# Solution key: worm algorithm for a dipolar exciton gas

## Problem

Single-component bosonic excitons of mass $m$ occupy a periodic square of area $V$ and repel through

$$v(r)=\frac{e^2}{2\pi\varepsilon_r\varepsilon_0}\left(\frac1r-\frac1{\sqrt{r^2+d^2}}\right).$$

The path integral has $P$ slices of step $\tau=\beta/P$, with $\beta=1/k_BT$. Each link carries $e^{\mu\tau}\rho_0(\mathbf r,\mathbf r';\tau)$, where $\rho_0$ is the free propagator. Each configuration carries $e^{-U}$, where $U$ is the potential action.

Closed configurations (Z sector) have total weight $Z$. Configurations of the G sector, of total weight $Z_G$, contain one open line whose head $\mathbf r_h$ lies $j=1,\dots,P$ slices after its tail $\mathbf r_t$, modulo $P$. They carry the extra factor $C=C_0/(VP\bar M)$, where $\bar M<P$ is the longest gap opened.

Find the open and close acceptances, the normalisation of $G(\mathbf r,t)=\langle\psi(\mathbf r,t)\psi^\dagger(0,0)\rangle$, and the mean exciton number $N$.

For numbers use the Hartree model in the large-area limit: an ideal gas with $\mu$ replaced by $\mu-gn$, where $n=N/V$ and $g=\int v\,d^2r=e^2d/\varepsilon_r\varepsilon_0$. The assumed model parameters are $m/m_e$ = 0.2, $\varepsilon_r$ = 12 and $d$ = 10 nm. Take $T$ = 4 K, $\mu$ = 0.1 meV, a side of 500 nm, $P$ = 100 and $\bar M$ = 20.

## Wrong attempt

1. A closed configuration with $L$ links holds $L/P$ excitons.
2. The chain obeys detailed balance, so every step, open or closed, samples the equilibrium gas. Average $L/P$ over all steps.
3. The weights depend on $\mu$ through $e^{\beta\mu L/P}$, so this average converges to
$$N_{\rm wrong}=\frac{\partial\ln(Z+Z_G)}{\partial(\beta\mu)}.$$
4. For $C_0$ = 1, evaluation with Eqs. (4) and (5) below gives $N_{\rm wrong}$ = 10.02. **This answer is wrong.**

## Symptom

The constant $C_0$ is absent from the Hamiltonian, so a physical average cannot depend on it. The attempt's answer drifts with $C_0$, following the fraction $f$ of steps spent in the G sector:

| $C_0$ | $f$ | $N_{\rm wrong}$ |
|---|---|---|
| 0.1 | 0.258 | 9.90 |
| 1 | 0.776 | 10.02 |
| 10 | 0.972 | 10.07 |

These are converged values, so a longer run does not remove the drift.

## Faulty line

Line 2 is at fault. Detailed balance makes the chain sample the enlarged ensemble $Z+Z_G$. An open configuration is a term of a trace with $\psi$ and $\psi^\dagger$ inserted, and it does not belong to the partition function.

## Mended derivation

**Balance.** Attempt opening and closing with equal probability. To open, pick the head among the $N_b$ beads of the closed configuration and pick $M$ from $1,\dots,\bar M$, with joint probability $1/(N_b\bar M)$. Delete the next $M$ links and the $M-1$ beads between them. With $\Delta U=U_{\rm closed}-U_{\rm open}$ the action removed,

$$\frac{W_{\rm open}}{W_{\rm closed}}=\frac{C\,e^{\Delta U-\mu M\tau}}{\prod_{\rm links}\rho_0}.$$

Closing is rejected unless the gap $M=P-j$ lies in $1,\dots,\bar M$. It draws the missing beads from the normalised density $\prod_{\rm links}\rho_0/\rho_0(\mathbf r_h,\mathbf r_t;M\tau)$. Multiplying the weight ratio by the ratio of closing to opening proposals cancels the product:

$$R=\frac{C\bar MN_b\,e^{\Delta U-\mu M\tau}}{\rho_0(\mathbf r_h,\mathbf r_t;M\tau)},\qquad A_{\rm open}=\min(1,R),\quad A_{\rm close}=\min(1,1/R).\tag{1}$$

In both moves $N_b$ refers to the closed configuration. The prefactor $C\bar MN_b=C_0N_b/(PV)$ is $C_0$ times that configuration's density.

**Normalisation.** Open configurations with fixed ends have total weight $CZ\,G(\mathbf r_h-\mathbf r_t,j\tau)$. Summing over the tail's position and slice gives a factor $VP$. Let $\mathcal N_Z$ count closed steps, and let $\mathcal N_G(\mathbf r,j)$ count open steps with end separation in a bin of area $a$. The bin average of $G$ is then

$$G(\mathbf r,j\tau)=\frac{\mathcal N_G(\mathbf r,j)}{CVP\,a\,\mathcal N_Z}=\frac{\bar M}{C_0}\,\frac{\mathcal N_G(\mathbf r,j)}{a\,\mathcal N_Z}.\tag{2}$$

Summing over bins and $j$ gives the sector ratio

$$K=\frac{Z_G}{Z}=\frac{C_0S}{\bar M},\qquad S=\sum_{j=1}^P\int G(\mathbf r,j\tau)\,d^2r,\qquad f=\frac K{1+K}.$$

Thus $K$ becomes independent of size provided $S$ has a finite limit as $V\to\infty$.

**Diagonal observables.** Closed configurations keep their physical relative weights for any $C_0$, so

$$N=\frac1{\mathcal N_Z}\sum_{\text{closed steps}}\frac LP=\frac{\partial\ln Z}{\partial(\beta\mu)}.\tag{3}$$

Inserting $Z+Z_G=Z(1+K)$ in line 3 shows what the attempt measured:

$$N_{\rm wrong}=N+f\,\Delta N,\qquad \Delta N=\frac{\partial\ln S}{\partial(\beta\mu)}.\tag{4}$$

Equations (1)–(4) do not use the Hartree model.

## Size of the error

Put $x=\beta(gn-\mu)>0$, $\lambda^2=2\pi\hbar^2\beta/m$ and $\gamma=\beta g/\lambda^2$. Integrating the Bose distribution over momenta gives

$$n\lambda^2=-\ln(1-e^{-x}),\qquad \beta\mu=-x-\gamma\ln(1-e^{-x}).$$

The zero-momentum mode gives $\int G\,d^2r=e^{-xj/P}/(1-e^{-x})$. Summing over $j$ and using $d(\beta\mu)/dx=-1-\gamma/(e^x-1)$ yields

$$S=\frac1{e^{x/P}-1},\qquad \Delta N=\frac1{P\,(1-e^{-x/P})\left[1+\gamma/(e^x-1)\right]}.\tag{5}$$

The model has $\lambda$ = 83.3 nm, $\gamma$ = 6.30 and $x$ = 1.43. Hence $S$ = 69.4 and $\Delta N$ = 0.236.

The correct answer is **$N$ = 9.84**, a density of 3.93 × 10⁹ cm⁻². At $C_0$ = 1, where $K$ = 3.47, the attempt overcounts by 0.18 excitons, or **1.9%**. As $C_0\to\infty$ the error rises to 2.4%. Neither $f$ nor $\Delta N$ contains $V$ in this model, so the relative error falls as $1/V$ at fixed $\mu$, $T$, $P$, $\bar M$ and $C_0$.

The average over all steps climbs from $N$ to $N+\Delta N$ as $C_0$ grows, while the average over closed steps stays at $N$ = 9.84. The curves show both in the Hartree model at $T$ = 4 K, $\mu$ = 0.1 meV, a side of 500 nm, $P$ = 100 and $\bar M$ = 20, with the three tabulated values as points. Half of the full error is reached at $C_0=\bar M/S$ = 0.29, where the chain spends equal time in the two sectors.

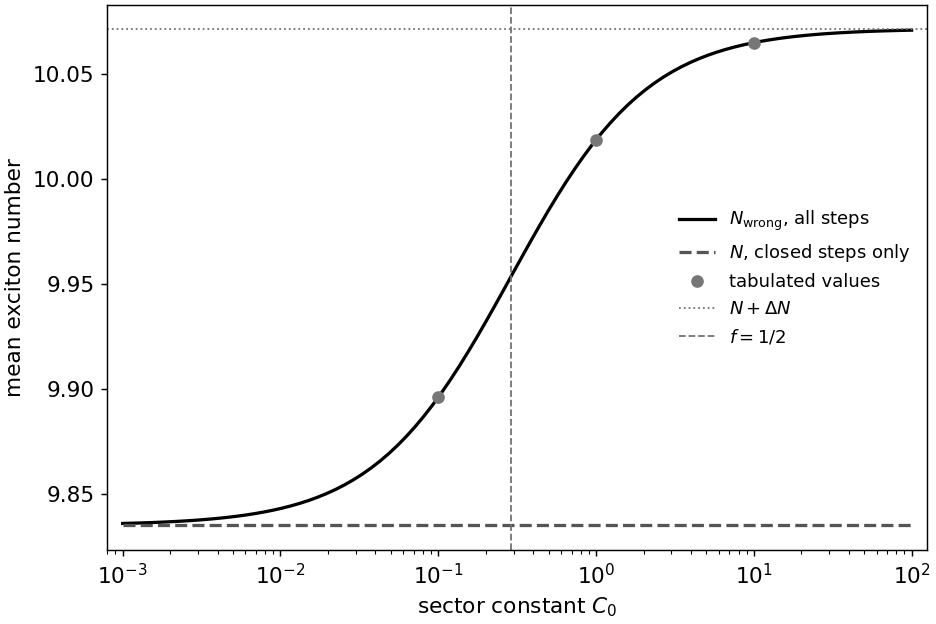

